# What a pump purge costs a plasma abatement unit

A CF₄ etch exhaust carries a process flow $Q_p$ = 200 sccm. The vacuum pump adds a nitrogen purge $Q_g$ = 40 slm. A plasma unit can stand before the pump, where it treats $Q_p$, or after it, where it treats $Q_p+Q_g$. How much more power does the second position need for the same CF₄ destruction, and how well do the data fix that factor?

## The data

The readings below were made for this exercise and are rounded as data are. $P$ is the power delivered to the plasma, taken as free of error. The surviving fraction $s$ is the CF₄ reading with plasma on divided by the reading with plasma off, at the same position and flow. The destruction efficiency is $\eta=1-s$.

| $P$ before pump (W) | $s$ | $P$ after pump (W) | $s$ |
|---|---|---|---|
| 200 | 0.51 | 3000 | 0.49 |
| 400 | 0.24 | 6000 | 0.26 |
| 600 | 0.13 | 9000 | 0.12 |
| 800 | 0.06 | 12000 | 0.07 |

Each $s$ has an independent standard error $\sigma$ = 0.01, rounding included. The two flows have independent relative standard errors $u$ = 2%, constant throughout the measurements.

## The model

Three premises define the model:

- CF₄ is dilute in both streams, so its destruction leaves the total molecular flow unchanged.
- All molecules passing through the unit receive the same energy $\varepsilon$.
- CF₄ is lost at a rate proportional to the amount left, with a constant $w$ for each position.

Hence

$$\frac{ds}{d\varepsilon}=-\frac{s}{w},\qquad s(0)=1,\qquad s=e^{-\varepsilon/w}.$$

Here $w$ is the energy per molecule of total gas that reduces CF₄ by a factor $e$. With a total flow of $\dot N$ molecules per second, $\varepsilon=P/\dot N$, so

$$P=E\ln\frac{1}{1-\eta},\qquad E=\dot N w.$$

The standard volume refers to 273.15 K and 1 atm. By the ideal gas law, 1 sccm is then 4.48 × 10¹⁷ molecules per second.

At equal $\eta$ the logarithm cancels, and the power penalty is

$$R=\frac{P_{\rm post}}{P_{\rm pre}}=\frac{E_{\rm post}}{E_{\rm pre}}=\left(1+\frac{Q_g}{Q_p}\right)\frac{w_{\rm post}}{w_{\rm pre}}.$$

## Step 1: fit each position

Set $y_i=-\ln s_i$. The model is a line through the origin, $y=bP$ with $b=1/E$. An error $\delta s_i$ gives $\delta y_i=-\delta s_i/s_i$, so $y_i$ has standard error $\sigma/s_i$ and weight proportional to $s_i^2$. Minimising

$$\chi^2=\sum_i\frac{s_i^2(y_i-bP_i)^2}{\sigma^2}$$

over $b$, with the weights held at the measured $s_i$, gives

$$b=\frac{\sum_i s_i^2P_iy_i}{\sum_i s_i^2P_i^2}.$$

The results are $E_{\rm pre}$ = 290 W and $E_{\rm post}$ = 4340 W. The minimum $\chi^2$ is 2.25 before the pump and 2.88 after it. Four points and one parameter leave three degrees of freedom, for which Gaussian errors in a linear fit give a mean $\chi^2$ of 3. Both values lie below this mean, so the scatter gives no reason to reject the model.

Plasma power $P$ is varied on a logarithmic axis in the figure, which shows the measured surviving fractions and the two fitted exponentials at fixed flows $Q_p$ = 200 sccm and $Q_g$ = 40 slm. The two curves have the same shape, and the one for the position after the pump is shifted to higher power. The shift is the same at every $s$ and corresponds to the factor $R=E_{\rm post}/E_{\rm pre}$.

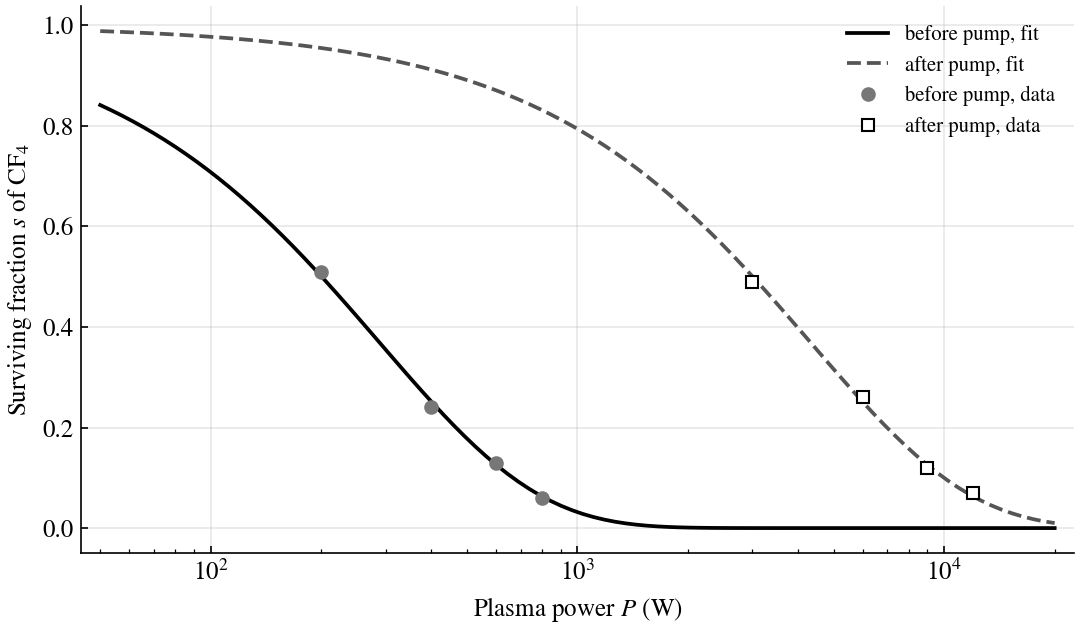

## Step 2: carry the reading errors through

The data enter $b$ through both $y_i$ and the weights. Differentiating both gives

$$\frac{\partial b}{\partial s_i}=\frac{-s_iP_i+2s_iP_i(y_i-bP_i)}{\sum_j s_j^2P_j^2}.$$

On the model line the second term vanishes. To first order in the errors, therefore,

$$\sigma_b^2=\sigma^2\sum_i\left(\frac{\partial b}{\partial s_i}\right)^2=\frac{\sigma^2}{\sum_i s_i^2P_i^2}.$$

Since $E=1/b$, its relative error is $r=\sigma_b/b$. Evaluated with the measured $s_i$, this is 1.7% before the pump and 1.7% after it. The two fits use independent readings, so

$$r_R=\sqrt{r_{\rm pre}^2+r_{\rm post}^2}.$$

The penalty is **$R$ = 15.0 ± 0.36**.

## Step 3: find the energy constants

Dividing $E$ by the molecular flow brings in the flow errors:

$$r_{w,\rm pre}^2=r_{\rm pre}^2+u^2,\qquad r_{w,\rm post}^2=r_{\rm post}^2+u^2\,\frac{Q_p^2+Q_g^2}{(Q_p+Q_g)^2}.$$

This gives

- $w_{\rm pre}$ = 20.2 ± 0.53 eV per molecule,
- $w_{\rm post}$ = 1.50 ± 0.039 eV per molecule.

The dilution factor $D=1+Q_g/Q_p$ is 201. Its error follows from

$$\frac{\delta D}{D}=\frac{Q_g}{Q_p+Q_g}\left(\frac{\delta Q_g}{Q_g}-\frac{\delta Q_p}{Q_p}\right),\qquad r_D=\sqrt2\,u\,\frac{Q_g}{Q_p+Q_g}.$$

The ratio $w_{\rm post}/w_{\rm pre}=R/D$ is therefore 0.0745 ± 0.0028, with relative error $\sqrt{r_R^2+r_D^2}$.

## A trap in the error budget

If $R$ is rebuilt as $D\,w_{\rm post}/w_{\rm pre}$ and the three factors are treated as independent, its relative error comes out as 4.7%. The correct value is 2.4%. The factors share flow readings, which cancel in the product:

$$\frac{Q_p+Q_g}{Q_p}\cdot\frac{E_{\rm post}}{Q_p+Q_g}\cdot\frac{Q_p}{E_{\rm pre}}=\frac{E_{\rm post}}{E_{\rm pre}}.$$

Flow errors thus affect the energy constants but not the penalty measured at these flow settings.

## Using the result

For $\eta$ = 0.9, the fitted model requires 667 W before the pump and 9980 W after it. Dilution alone, with equal $w$, would give a penalty of 201. The lower inferred $w_{\rm post}$ reduces it to 15.0. 